# Why does the Bardeen–Pines interaction turn attractive below the phonon frequency, yet vanish at zero frequency?

**Question.** I am trying to understand the effective electron–electron interaction of Bardeen and Pines in a jellium metal,

$$V(q,\omega)=\frac{4\pi e^2}{q^2+k_{\rm TF}^2}\;\frac{\omega^2}{\omega^2-\omega_q^2}.$$

How does it follow from the response of the electrons and the ions? Why may I read it as a screened Coulomb repulsion plus the exchange of a phonon, and is each electron–phonon vertex then screened? And if phonons give an attraction, why is nothing left at $\omega=0$? I would like to see every step, with numbers for metallic hydrogen treated as jellium.

---

**Answer.** Two charges in the metal interact through $4\pi e^2/(q^2\varepsilon)$, where $\varepsilon$ contains the response of both electrons and ions. I first derive $\varepsilon$, then recover the same interaction from an explicit phonon calculation, which shows where the screened vertices come from.

## Premises and conventions

- Units are Gaussian, with $e>0$ and electron charge $-e$. For SI values, read $e^2$ as $q_e^2/(4\pi\varepsilon_0)$, where $q_e$ is the elementary charge in coulombs.
- The metal has electron density $n_0$ and ions of charge $Ze$, mass $M$ and density $n_i=n_0/Z$. The ions form a uniform cold fluid that carries no stress of its own.
- The electrons are a degenerate free gas at zero temperature. They follow the potential quasi-statically and locally, which presumes $|\omega|\ll qv_F$ and $q\ll k_F$.
- The response is linear, retardation is neglected, and $q\neq0$.
- The two interacting electrons are treated as test charges. Exchange and correlation between them and the gas are neglected.
- In a box of volume $\mathcal V$, fields are expanded as $\sum_{\mathbf q}f_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$, with time dependence $e^{-i\omega t}$. The frequency $\omega$ is real, and $\hbar|\omega|$ is the energy transferred between the electrons.

## Step 1: the electrons

For a free gas with Fermi energy $E_F$,

$$n=\frac{(2mE_F)^{3/2}}{3\pi^2\hbar^3},\qquad N\equiv\frac{dn}{dE_F}=\frac{3n_0}{2E_F}.$$

In a potential $\phi$ an electron has potential energy $-e\phi$. Equilibrium requires the local value of $E_F-e\phi$ to be uniform, so $E_F$ rises by $e\phi$ and the density rises by $Ne\phi$. The electronic charge density is therefore

$$\rho_e=-e^2N\phi=-\frac{k_{\rm TF}^2}{4\pi}\phi,\qquad k_{\rm TF}^2=4\pi e^2N=\frac{6\pi n_0e^2}{E_F}.$$

## Step 2: the ions

Newton's law and the continuity equation, both linearised, read

$$M\,\partial_t\mathbf v=-Ze\nabla\phi,\qquad \partial_t\,\delta n_i+n_i\nabla\cdot\mathbf v=0.$$

Differentiating the second in time and inserting the first gives

$$\partial_t^2\,\delta n_i=\frac{n_iZe}{M}\nabla^2\phi .$$

For a Fourier component this is $-\omega^2\delta n_i=-(n_iZe/M)\,q^2\phi$. The ionic charge density $\rho_i=Ze\,\delta n_i$ is then

$$\rho_i=\frac{\Omega_p^2}{4\pi}\frac{q^2}{\omega^2}\phi,\qquad \Omega_p^2=\frac{4\pi n_iZ^2e^2}{M}.$$

The sign is opposite to that of the electronic response. The ions behave as free masses, and the displacement of a free mass is in antiphase with its acceleration.

## Step 3: the total dielectric function

Let $\rho_x$ be the charge density of a test electron. Poisson's equation is

$$q^2\phi=4\pi(\rho_x+\rho_e+\rho_i)=4\pi\rho_x-k_{\rm TF}^2\phi+\frac{\Omega_p^2q^2}{\omega^2}\phi .$$

Collecting the terms in $\phi$ gives

$$\phi=\frac{4\pi\rho_x}{q^2\varepsilon},\qquad \varepsilon(q,\omega)=1+\frac{k_{\rm TF}^2}{q^2}-\frac{\Omega_p^2}{\omega^2}.$$

The source carries charge $-e$, and the second electron has energy $-e\phi$. The two minus signs cancel, so the interaction is

$$V(q,\omega)=\frac{4\pi e^2}{q^2\varepsilon(q,\omega)}=\frac{4\pi e^2}{q^2+k_{\rm TF}^2-\Omega_p^2q^2/\omega^2}.$$

Here the interaction energy in real space is $\mathcal V^{-1}\sum_{\mathbf q}V e^{i\mathbf q\cdot(\mathbf r-\mathbf r')}$ for each frequency component.

## Step 4: the phonon frequency

A free oscillation exists without a test charge when $\varepsilon=0$. This condition gives

$$\omega_q^2=\frac{\Omega_p^2\,q^2}{q^2+k_{\rm TF}^2}.$$

Taking $q^2+k_{\rm TF}^2$ out of the denominator of $V$ leaves $1-\omega_q^2/\omega^2$, so

$$\boxed{V(q,\omega)=\frac{4\pi e^2}{q^2+k_{\rm TF}^2}\,\frac{\omega^2}{\omega^2-\omega_q^2}}$$

for $\omega\neq\pm\omega_q$. The value at $\omega=0$ is defined by the limit $\omega\to0$.

Writing $\omega^2=(\omega^2-\omega_q^2)+\omega_q^2$ in the numerator splits it into two terms:

$$V=v_s+v_s\frac{\omega_q^2}{\omega^2-\omega_q^2},\qquad v_s=\frac{4\pi e^2}{q^2+k_{\rm TF}^2}.$$

The first is the Coulomb repulsion screened by electrons alone. It remains to show that the second is phonon exchange.

## Step 5: the same result from phonons

**Eliminate the electrons.** Let $\rho=\rho_i+\rho_x$ be the charge density of ions and test electrons together. To second order, the energy of the metal at fixed $\rho$ is

$$W=\frac{\mathcal V}{2}\sum_{\mathbf q}4\pi\left[\frac{|\rho+\rho_e|^2}{q^2}+\frac{|\rho_e|^2}{k_{\rm TF}^2}\right].$$

The first term is electrostatic energy. The second is the kinetic energy cost of a density change, $\delta n^2/(2N)$ per volume, rewritten with $\rho_e=-e\,\delta n$ and $k_{\rm TF}^2=4\pi e^2N$. The first-order kinetic term vanishes because $\delta n$ integrates to zero for $q\neq0$.

Setting the derivative with respect to $\rho_e^*$ to zero gives

$$\frac{\rho+\rho_e}{q^2}+\frac{\rho_e}{k_{\rm TF}^2}=0\quad\Rightarrow\quad \rho_e=-\frac{k_{\rm TF}^2}{q^2+k_{\rm TF}^2}\,\rho .$$

Inserting this value yields

$$W=\frac{\mathcal V}{2}\sum_{\mathbf q}\frac{4\pi\,|\rho_i+\rho_x|^2}{q^2+k_{\rm TF}^2}.$$

This one expression contains three couplings: test charge with test charge, ion with ion, and test charge with ion. All three carry the same screened denominator.

**Introduce the phonon coordinate.** Write the longitudinal ion displacement as $\mathbf u=-i\sum_{\mathbf q}\hat{\mathbf q}\,Q_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. Since $\mathbf u$ is real, $Q_{-\mathbf q}=Q_{\mathbf q}^*$. From $\delta n_i=-n_i\nabla\cdot\mathbf u$ it follows that

$$\rho_i=-Zen_i\,q\,Q_{\mathbf q}.$$

For test electrons at $\mathbf r_j$,

$$\rho_x=-\frac{e}{\mathcal V}s_{\mathbf q},\qquad s_{\mathbf q}=\sum_je^{-i\mathbf q\cdot\mathbf r_j}.$$

With $N_i=n_i\mathcal V$ ions, the ion–ion part of $W$ is

$$\frac{\mathcal V}{2}\sum_{\mathbf q}\frac{4\pi Z^2e^2n_i^2q^2}{q^2+k_{\rm TF}^2}|Q_{\mathbf q}|^2=\frac{MN_i}{2}\sum_{\mathbf q}\omega_q^2|Q_{\mathbf q}|^2 .$$

The kinetic energy is $\tfrac12MN_i\sum_{\mathbf q}|\dot Q_{\mathbf q}|^2$, so these oscillators have the frequency found in Step 4. The cross term of $W$ is

$$\sum_{\mathbf q}A_q\,{\rm Re}(Q_{\mathbf q}^*s_{\mathbf q}),\qquad A_q=\frac{4\pi Ze^2n_i\,q}{q^2+k_{\rm TF}^2}=\frac{4\pi Ze^2n_i}{q}\,\frac{1}{1+k_{\rm TF}^2/q^2}.$$

The last form is the bare electron–ion coupling divided by the electronic dielectric function. It is the screened vertex.

**Exchange the phonon.** The equation of motion is

$$MN_i(\ddot Q_{\mathbf q}+\omega_q^2Q_{\mathbf q})=-A_qs_{\mathbf q}.$$

For a source at frequency $\omega$ its forced solution is

$$Q_{\mathbf q}=\frac{A_q\,s_{\mathbf q}}{MN_i(\omega^2-\omega_q^2)}.$$

A second electron at $\mathbf r$ has energy $\sum_{\mathbf q}A_qQ_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$ in this displacement field. The vertex thus enters twice, once when the phonon field is created and once when it is felt:

$$V_{\rm ph}=\frac{A_q^2}{Mn_i(\omega^2-\omega_q^2)}.$$

The definition of $\Omega_p$ gives

$$\frac{A_q^2}{Mn_i}=\frac{4\pi e^2\,\Omega_p^2q^2}{(q^2+k_{\rm TF}^2)^2}=v_s\,\omega_q^2 ,$$

and hence

$$V_{\rm ph}=v_s\frac{\omega_q^2}{\omega^2-\omega_q^2}.$$

This is the second term of Step 4. The test–test part of $W$ supplies the first term, $v_s$, so the two routes agree and no screening is counted twice.

**Quantum form.** The Heisenberg equation of a linearly driven harmonic oscillator has the same form as the classical equation, so the response above also holds for the quantised phonon. With $Q_{\mathbf q}=\sqrt{\hbar/(2MN_i\omega_q)}\,(b_{\mathbf q}+b^\dagger_{-\mathbf q})$, the coupling constant is $g_q=A_q\sqrt{\hbar/(2MN_i\omega_q)}$, and

$$\frac{V_{\rm ph}}{\mathcal V}=g_q^2\left[\frac{1}{\hbar\omega-\hbar\omega_q}-\frac{1}{\hbar\omega+\hbar\omega_q}\right],\qquad g_q^2=\frac{v_s\,\hbar\omega_q}{2\mathcal V}.$$

## Step 6: sign and static limit

Since $v_s>0$, the sign of $V$ is that of $\omega^2/(\omega^2-\omega_q^2)$:

| Frequency | Interaction |
|---|---|
| $\omega=0$ | $V=0$ |
| $0<\lvert\omega\rvert<\omega_q$ | $V<0$, attractive |
| $\lvert\omega\rvert>\omega_q$ | $V>0$, repulsive |

"Attractive" refers here to the sign of the Fourier component $V(q,\omega)$.

At $\omega=0$ the phonon term equals $-v_s$, so it cancels the screened repulsion. Near this point

$$V\simeq-\frac{4\pi e^2}{q^2}\frac{\omega^2}{\Omega_p^2}.$$

The physical reason lies in the total charge, $\rho_x+\rho_e+\rho_i=\rho_x/\varepsilon$. As $\omega\to0$, $\varepsilon\to-\infty$ and the total charge vanishes: an ion fluid without stress of its own moves until it has neutralised the test charge. For $0<|\omega|<\omega_q$, $\varepsilon$ is finite and negative. The total charge then has the opposite sign to the test charge, and a second electron is attracted.

The quasi-static premise can be checked throughout this attractive range. Using $E_F=mv_F^2/2$,

$$\frac{|\omega|}{qv_F}<\frac{\omega_q}{qv_F}<\frac{\Omega_p}{k_{\rm TF}v_F}=\sqrt{\frac{Zm}{3M}} .$$

The middle inequality follows from $q^2+k_{\rm TF}^2>k_{\rm TF}^2$. The premise is thus met when the ions are heavy compared with $Zm$.

## Numbers for metallic hydrogen jellium

Take protons as the ions, so $Z=1$ and $M=m_p$. The density parameter is assumed to be $r_s=$ 1.2, defined by $n_0=3/[4\pi(r_sa_0)^3]$ with the Bohr radius $a_0$. The results below therefore belong to this model.

With $k_F=(3\pi^2n_0)^{1/3}$ and $E_F=\hbar^2k_F^2/(2m)$:

- electron density $n_0=$ 9.32 × 10²³ cm⁻³
- Fermi wavenumber $k_F=$ 3.02 Å⁻¹
- screening wavenumber $k_{\rm TF}=$ 2.70 Å⁻¹
- ionic plasma energy $\hbar\Omega_p=$ 837 meV

Choose a momentum transfer $q=$ 0.2 $k_F$ and an energy transfer $\hbar\omega=$ 100 meV. Step 4 gives $\hbar\omega_q=$ 183 meV, so the chosen transfer lies in the attractive range. The quasi-static ratio is $\omega/(qv_F)=$ 0.00718, below its bound $\sqrt{m/(3m_p)}=$ 0.0135.

The two contributions and their sum are

- screened Coulomb: $v_s=$ 23.7 eV Å³
- phonon exchange: $V_{\rm ph}=$ −33.8 eV Å³
- total: $V=$ −10.1 eV Å³

The phonon term outweighs the screened repulsion, and the net interaction at this $q$ and $\omega$ is attractive. At the same $q$ but $\omega=0$, the phonon term would be $-v_s$ and the total would be zero.

The interaction $V$ and its two contributions, $v_s$ and $V_{\rm ph}$, are plotted against the energy transfer $\hbar\omega$ in part of the attractive range, with $q=$ 0.2 $k_F$ and $r_s=$ 1.2 held fixed. The screened repulsion stays constant, while the phonon term starts at $-v_s$ and becomes more negative as $\hbar\omega$ rises. Their sum therefore starts at zero and grows increasingly attractive towards the phonon energy.

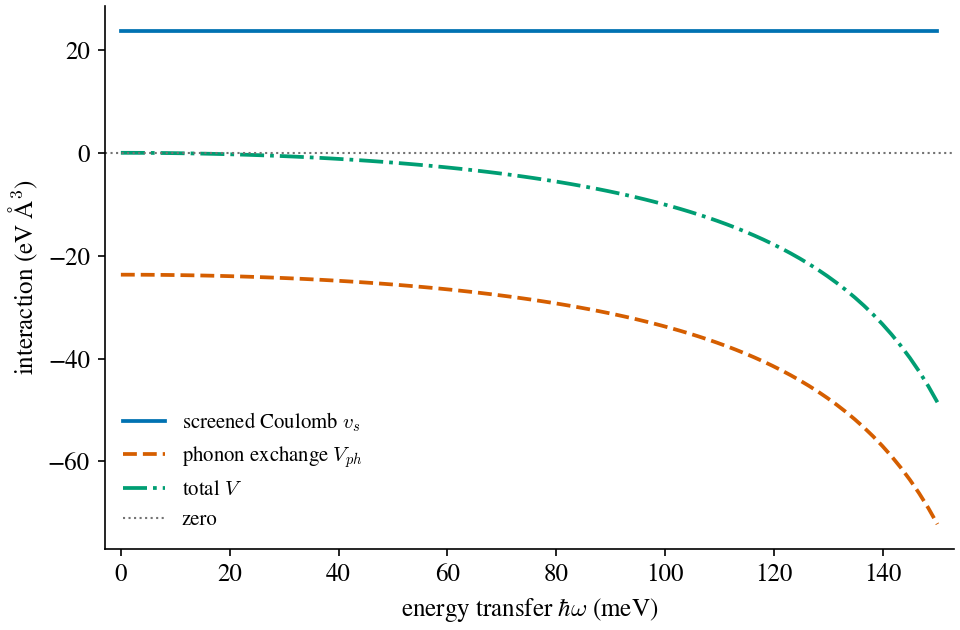

